\textbf{Student.} The line strengths of an asymmetric top depend on eigenvectors that come from diagonalising a matrix for each $J$. How can sums of them be known without that work?

\textbf{Lecturer.} Each of the three sums we shall derive reduces to an operator identity or a trace, from which the eigenvectors drop out. The premises are these. The molecule is a rigid body in one vibrational and electronic state, free of external fields. Spins are left out, and every square-integrable, single-valued function of orientation is an allowed state, so $J$ is an integer. The principal axes $g=a,b,c$ form a right-handed frame with unit vectors $\mathbf e_g$. Angular momenta are in units of $\hbar$, and energies are divided by Planck's constant $h$. Then
\begin{equation}
H=AJ_a^2+BJ_b^2+CJ_c^2,\qquad A=\frac{h}{8\pi^2I_a},
\label{eq:H}
\end{equation}
with $B$ and $C$ formed likewise from the moments of inertia $I_b$ and $I_c$, and $A\ge B\ge C>0$.

The right-handed laboratory axes are $F=X,Y,Z$. The direction cosines $\Phi_{Fg}=\mathbf e_F\cdot\mathbf e_g$ are real functions of orientation, so they are Hermitian and commute with one another. Since $\mathbf e_g$ has unit length,
\begin{equation}
\sum_F\Phi_{Fg}^2=1 .
\label{eq:unit}
\end{equation}

\textbf{Student.} Your $J_g$ refer to axes that move with the molecule. I will not accept the laboratory commutation rules for them.

\textbf{Lecturer.} We derive their rules. The laboratory components generate rotations, and $\mathbf e_g$ is a vector, so $[J_F,\Phi_{F'g}]=i\sum_{F''}\epsilon_{FF'F''}\Phi_{F''g}$, with $\epsilon$ the Levi-Civita symbol. Define $J_g=\sum_F\Phi_{Fg}J_F$; the two factors in each term commute. For body axes $g,k,l$,
\begin{equation}
\begin{aligned}
{}[J_g,\Phi_{F'k}]&=i\sum_{F,F''}\epsilon_{FF'F''}\Phi_{Fg}\Phi_{F''k}\\
&=-i(\mathbf e_g\times\mathbf e_k)_{F'}=-i\sum_l\epsilon_{gkl}\Phi_{F'l}.
\end{aligned}
\label{eq:comm}
\end{equation}
As a scalar product, $J_g$ commutes with every $J_F$. Multiplying \eqref{eq:comm} on the right by $J_{F'}$ and summing therefore gives $[J_g,J_k]=-i\sum_l\epsilon_{gkl}J_l$, with the sign opposite to the laboratory rule.

It also follows that $H$ commutes with every $J_F$ and with $\mathbf J^2$. Let $|JKM\rangle$ be the complete orthonormal set with projection $M$ on $Z$ and $K$ on a chosen body axis. The eigenstates of $H$ are
\begin{equation}
|J\tau M\rangle=\sum_{K=-J}^{J}c^{J\tau}_K\,|JKM\rangle ,
\label{eq:states}
\end{equation}
where $\tau$ takes $2J+1$ values and the coefficients form a unitary matrix. Neither they nor the energies $E_{J\tau}$ depend on $M$. We define the line strength for axis $g$ as
\begin{equation}
S_g(J\tau,J'\tau')=\sum_{F,M,M'}\bigl|\langle J'\tau'M'|\Phi_{Fg}|J\tau M\rangle\bigr|^2 .
\label{eq:S}
\end{equation}

\textbf{Student.} But light couples to the dipole $\mu_F=\sum_g\mu_g\Phi_{Fg}$, with constant body components $\mu_g$. Squaring its matrix element gives cross terms between axes, and you have dropped them.

\textbf{Lecturer.} The half-turns about $a$, $b$ and $c$ commute with $H$ and with each other, so we can choose eigenstates that are even or odd under each. The cosine $\Phi_{Fg}$ is even under the half-turn about $g$ and odd under the other two. These three patterns differ, so at most one axis connects a given pair of such states. The cross terms vanish, and the squared dipole element summed over $F,M,M'$ is $\sum_g\mu_g^2S_g$.

For the first rule, sum \eqref{eq:S} over all final states. Completeness removes them, and \eqref{eq:unit} does the rest:
\begin{equation}
\sum_{J',\tau'}S_g(J\tau,J'\tau')
=\sum_M\langle J\tau M|\sum_F\Phi_{Fg}^2|J\tau M\rangle=2J+1 .
\label{eq:first}
\end{equation}
This holds for each level and each axis separately.

\textbf{Student.} That used every $J'$. If I want one branch, with $J'$ fixed, completeness is no longer available.

\textbf{Lecturer.} Then sum over the initial label $\tau$ as well. With $P_J$ the projector onto all states of given $J$,
\begin{equation}
\sum_{\tau,\tau'}S_g(J\tau,J'\tau')=\sum_F\operatorname{Tr}\bigl(P_J\Phi_{Fg}P_{J'}\Phi_{Fg}\bigr).
\label{eq:trace}
\end{equation}
Evaluate the trace in the basis $|JKM\rangle$, with $K$ the projection on the axis $g$ itself.

\textbf{Student.} Those are not eigenstates of an asymmetric top, and you are changing the basis for each axis.

\textbf{Lecturer.} The right side of \eqref{eq:trace} does not contain $H$, and a trace is the same in every orthonormal basis. Let $\phi,\theta,\chi$ be the Euler angles, in the $zyz$ convention, of a right-handed body frame whose third axis is $g$. With Wigner's functions $D^J_{MK}=e^{-iM\phi}d^J_{MK}(\theta)e^{-iK\chi}$, the basis functions are $\sqrt{(2J+1)/8\pi^2}\,D^{J*}_{MK}$. The spherical laboratory components of $\mathbf e_g$ are $D^{1*}_{q0}$, with $q=0,\pm1$. They are unitary combinations of the Cartesian components, so the sum over $F$ becomes a sum over $q$. The integral of three Wigner functions gives, in $3j$ symbols,
\begin{equation}
\begin{aligned}
\bigl|\langle J'K'M'|D^{1*}_{q0}|JKM\rangle\bigr|^2
={}&(2J+1)(2J'+1)\\
&\times\begin{pmatrix}J&1&J'\\M&q&-M'\end{pmatrix}^2
\begin{pmatrix}J&1&J'\\K&0&-K'\end{pmatrix}^2 .
\end{aligned}
\label{eq:elem}
\end{equation}
This vanishes unless $K'=K$ and the triangle condition $|J-J'|\le1\le J+J'$ is met. Under that condition the orthogonality relation of the $3j$ symbols reads, for each $q$,
\begin{equation}
\sum_{m,m'}\begin{pmatrix}J&1&J'\\m&q&-m'\end{pmatrix}^2=\frac13 .
\label{eq:orth}
\end{equation}
Summing \eqref{eq:elem} over $M$, $M'$ and the three values of $q$ thus turns the first squared symbol into $1$ and leaves
\begin{equation}
s_{JJ'}(K)=(2J+1)(2J'+1)\begin{pmatrix}J&1&J'\\K&0&-K\end{pmatrix}^2 .
\label{eq:s}
\end{equation}
The trace is the sum of this over $K$. A second use of \eqref{eq:orth}, with $q=0$, gives the second rule:
\begin{equation}
\sum_{\tau,\tau'}S_g(J\tau,J'\tau')=\frac{(2J+1)(2J'+1)}{3},
\qquad |J-J'|\le1\le J+J' .
\label{eq:second}
\end{equation}

\textbf{Student.} For $J=J'=0$ that fraction is $1/3$, yet the average of a direction cosine over all orientations is zero.

\textbf{Lecturer.} That pair violates the triangle condition, and for such pairs the sum is zero. For $J\ge1$ the three allowed values of $2J'+1$ add up to $3(2J+1)$, and for $J=0$ the single value $J'=1$ does the same. Summing \eqref{eq:second} over $J'$ therefore gives $(2J+1)^2$, which agrees with \eqref{eq:first} summed over $\tau$.

\textbf{Student.} Neither rule has used the form of $H$. Once you weight the lines by their frequencies, you will need the eigenvalues.

\textbf{Lecturer.} A double commutator supplies them. For a Hermitian $\Phi$, we have $[\Phi,[H,\Phi]]=2\Phi H\Phi-H\Phi^2-\Phi^2H$. Take the expectation value in an eigenstate $|n\rangle$ and insert the complete set $|n'\rangle$:
\begin{equation}
\sum_{n'}(E_{n'}-E_n)\bigl|\langle n'|\Phi|n\rangle\bigr|^2
=\tfrac12\langle n|[\Phi,[H,\Phi]]|n\rangle .
\label{eq:dc}
\end{equation}
For $\Phi=\Phi_{Fa}$ the triangle condition makes the sum finite. Put $W_k=[J_k,\Phi_{Fa}]$. By \eqref{eq:comm},
\begin{equation}
W_a=0,\qquad W_b=i\Phi_{Fc},\qquad W_c=-i\Phi_{Fb}.
\label{eq:W}
\end{equation}
The product rule gives $[J_k^2,\Phi_{Fa}]=J_kW_k+W_kJ_k$. Each $W_k$ is a function of orientation and commutes with $\Phi_{Fa}$, so
\begin{equation}
[\Phi_{Fa},[J_k^2,\Phi_{Fa}]]=[\Phi_{Fa},J_k]W_k+W_k[\Phi_{Fa},J_k]=-2W_k^2 .
\end{equation}
Weighting these three results with the constants in \eqref{eq:H} yields
\begin{equation}
[\Phi_{Fa},[H,\Phi_{Fa}]]=2B\,\Phi_{Fc}^2+2C\,\Phi_{Fb}^2 .
\label{eq:dcH}
\end{equation}

\textbf{Student.} That is still an operator, and its expectation value depends on the state.

\textbf{Lecturer.} For one $F$ it does. The line strength contains the sum over $F$, and by \eqref{eq:unit} that sum turns \eqref{eq:dcH} into the number $2(B+C)$. The factor $\tfrac12$ in \eqref{eq:dc} cancels the $2$, and the sum over $M$ supplies $2J+1$. We have not used the ordering of the constants, and \eqref{eq:comm} is unchanged by cyclic permutation of $a,b,c$. Hence the third rule is
\begin{equation}
\sum_{J',\tau'}(E_{J'\tau'}-E_{J\tau})\,S_g(J\tau,J'\tau')=(2J+1)\times
\begin{cases}
B+C,& g=a,\\
C+A,& g=b,\\
A+B,& g=c.
\end{cases}
\label{eq:third}
\end{equation}
The constant $A$ is absent for $g=a$ because $W_a=0$: rotation about $a$ does not move $\mathbf e_a$. Transitions to lower levels enter with a negative sign, and those between degenerate levels count in \eqref{eq:first} but add nothing here. Dividing by \eqref{eq:first} shows that the strength-weighted mean of the signed $a$-type frequencies is $B+C$ for every initial level.

\textbf{Student.} Then are all three rules independent of Ray's asymmetry parameter $\kappa=(2B-A-C)/(A-C)$, defined for $A>C$?

\textbf{Lecturer.} The first two are, since they contain no rotational constant. The third is independent of $\tau$, and it is the same for all tops that share the relevant pair sum, whatever their $\kappa$. If you vary $\kappa$ at fixed $A$ and $C$, however, then
\begin{equation}
B=\tfrac12(A+C)+\tfrac12\kappa(A-C),
\end{equation}
so the $a$ and $c$ sums change linearly with $\kappa$ while the $b$ sum stays fixed.

\textbf{Student.} I want a check in which the lines are added one by one.

\textbf{Lecturer.} Take the prolate symmetric top, $B=C$, with $K$ along $a$. The $|JKM\rangle$ are now eigenstates with energies $BJ(J+1)+(A-B)K^2$, so \eqref{eq:s} gives the $a$-type strengths themselves. Inserting the $3j$ symbols, for $J\ge1$,
\begin{equation}
\begin{gathered}
s_{J,J+1}=\frac{(J+1)^2-K^2}{J+1},\qquad
s_{JJ}=\frac{(2J+1)K^2}{J(J+1)},\\
s_{J,J-1}=\frac{J^2-K^2}{J}.
\end{gathered}
\label{eq:HL}
\end{equation}
In their sum the terms in $K^2$ cancel, leaving $2J+1$. Summing each over $K$ with $\sum_KK^2=J(J+1)(2J+1)/3$ reproduces \eqref{eq:second}. The three frequencies are $2B(J+1)$, $0$ and $-2BJ$, so the weighted sum is
\begin{equation}
2B\bigl[(J+1)^2-K^2\bigr]-2B\bigl[J^2-K^2\bigr]=2B(2J+1),
\end{equation}
as \eqref{eq:third} requires.

\textbf{Student.} A linear molecule has no angle of rotation about its axis, so it lies outside your premises.

\textbf{Lecturer.} It needs its own premise: the states are functions of the direction $\mathbf e_a$, and $H=B\mathbf J^2$. These are the $K=0$ states of the symmetric top, with the same energies. Since $\Phi_{Fa}$ conserves $K$, the first and third rules for $g=a$ carry over, with strengths $J+1$ upward and $J$ downward. The second rule does not carry over, because it needs the sum over $K$. The upward strength $J+1$ falls short of $(2J+1)(2J+3)/3$ by $J(4J+5)/3$.

\textbf{Student.} Neither check mixes different $K$. Show me numbers that include a case with mixing.

\textbf{Lecturer.} Keep $K$ along $a$ and put $J_\pm=J_b\pm iJ_c$. By the body commutation rules these change $K$ by $\mp1$, and we choose phases so that their elements are $\sqrt{J(J+1)-K(K\mp1)}$. Then
\begin{equation}
H=AJ_a^2+\tfrac12(B+C)(\mathbf J^2-J_a^2)+\tfrac14(B-C)(J_+^2+J_-^2).
\end{equation}
The last term changes $K$ by two units. The state $J=1$, $K=0$ has no such partner and is an eigenstate with energy $B+C$; take it as the initial state. By \eqref{eq:HL} it has strength $1$ to $J'=0$, at frequency $-(B+C)$, no strength to $J'=1$, and strength $2$ to the basis state $J'=2$, $K'=0$. That state mixes with the normalised sum of $K'=2$ and $K'=-2$ through the block
\begin{equation}
2(A+B+C)\begin{pmatrix}1&0\\0&1\end{pmatrix}
+\begin{pmatrix}-d&\sqrt3\,(B-C)\\ \sqrt3\,(B-C)&d\end{pmatrix},
\end{equation}
where $d=(A-B)+(A-C)$. With $r=\sqrt{d^2+3(B-C)^2}$, its eigenvalues are $2(A+B+C)\pm r$, and the weights of $K'=0$ in the two eigenvectors are $\tfrac12(1\mp d/r)$. The frequencies and strengths of the two lines are therefore
\begin{equation}
\nu_\pm=2(A+B+C)\pm r-(B+C),\qquad S_\pm=1\mp\frac dr .
\label{eq:pm}
\end{equation}

Now take three model rotors, each with its dipole assumed along $a$. A linear model, standing for OCS, has an assumed $B=6$~GHz. A symmetric model, standing for CH$_3$F, has assumed constants $A=150$~GHz and $B=C=25$~GHz. An asymmetric model keeps that $A$ and that $B+C$, with assumed $B=27$~GHz and $C=23$~GHz, so that $\kappa=-0.937$. The results belong to these models and are not data for the molecules. Starting from $J=1$, and writing $\nu$ for the signed frequency, \eqref{eq:HL} and \eqref{eq:pm} give:

\begin{center}
\begin{tabular}{llrrr}
\hline
Model, initial state & Final state & $\nu$ (GHz) & $S_a$ & $\nu S_a$ (GHz)\\
\hline
Linear & $J'=0$ & $-12.000$ & $1.000000$ & $-12.000$\\
 & $J'=2$ & $24.000$ & $2.000000$ & $48.000$\\
 & sum & & $3.000000$ & $36.000$\\
\hline
Symmetric, $K=1$ & $J'=1$ & $0$ & $1.500000$ & $0$\\
 & $J'=2$ & $100.000$ & $1.500000$ & $150.000$\\
 & sum & & $3.000000$ & $150.000$\\
\hline
Asymmetric, $K=0$ & $J'=0$ & $-50.000$ & $1.000000$ & $-50.000$\\
 & $J'=2$, lower & $99.904$ & $1.999616$ & $199.770$\\
 & $J'=2$, upper & $600.096$ & $0.000384$ & $0.230$\\
 & sum & & $3.000000$ & $150.000$\\
\hline
\end{tabular}
\end{center}

Each strength sum is $2J+1=3$, and each weighted sum is $3(B+C)$, which is $6B$ for the linear and symmetric models.

\textbf{Student.} The line to the upper level holds 0.0128\% of the strength sum. Can I not leave it out?

\textbf{Lecturer.} Its frequency is 12.0 times the mean $B+C$, so it holds 0.154\% of the weighted sum. Without it that sum would be 149.770~GHz. With it the sum is 150.000~GHz, the same as for the symmetric model, as \eqref{eq:third} demands of two tops with equal $B+C$.

Does the weighted sum stay the same when the mixing is strong? The plot shows $\nu S_a$ for the three lines from $J=1$, $K=0$, and their sum, as $A$ varies at fixed $B=27$~GHz and $C=23$~GHz. As $A$ falls from 150~GHz to the oblate limit $A=B$, the term of the upper line grows from 0.230~GHz to 56.0~GHz, but that of the lower $J'=2$ line loses just as much, and the sum stays at $3(B+C)=150$~GHz.

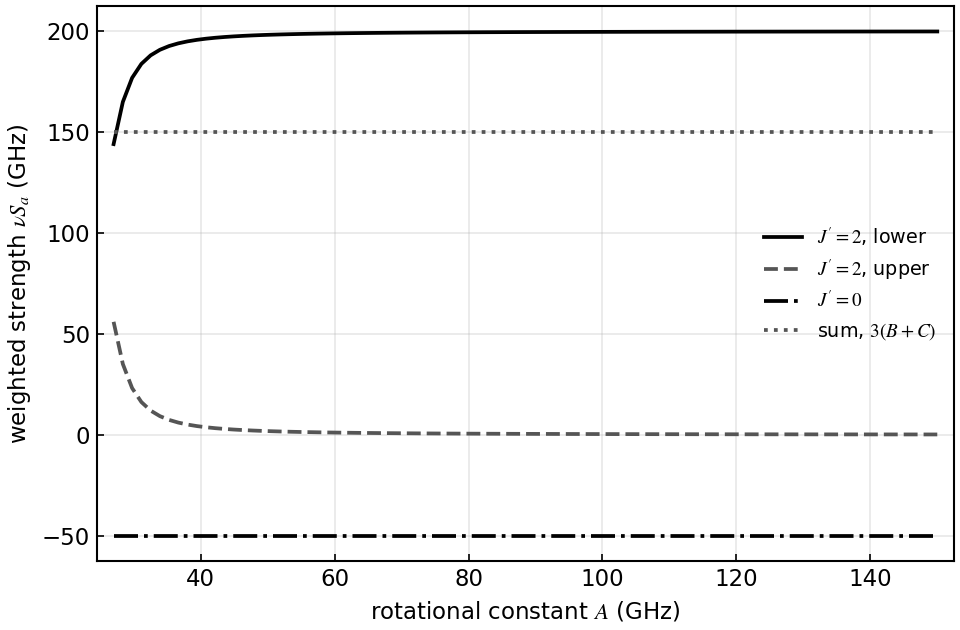

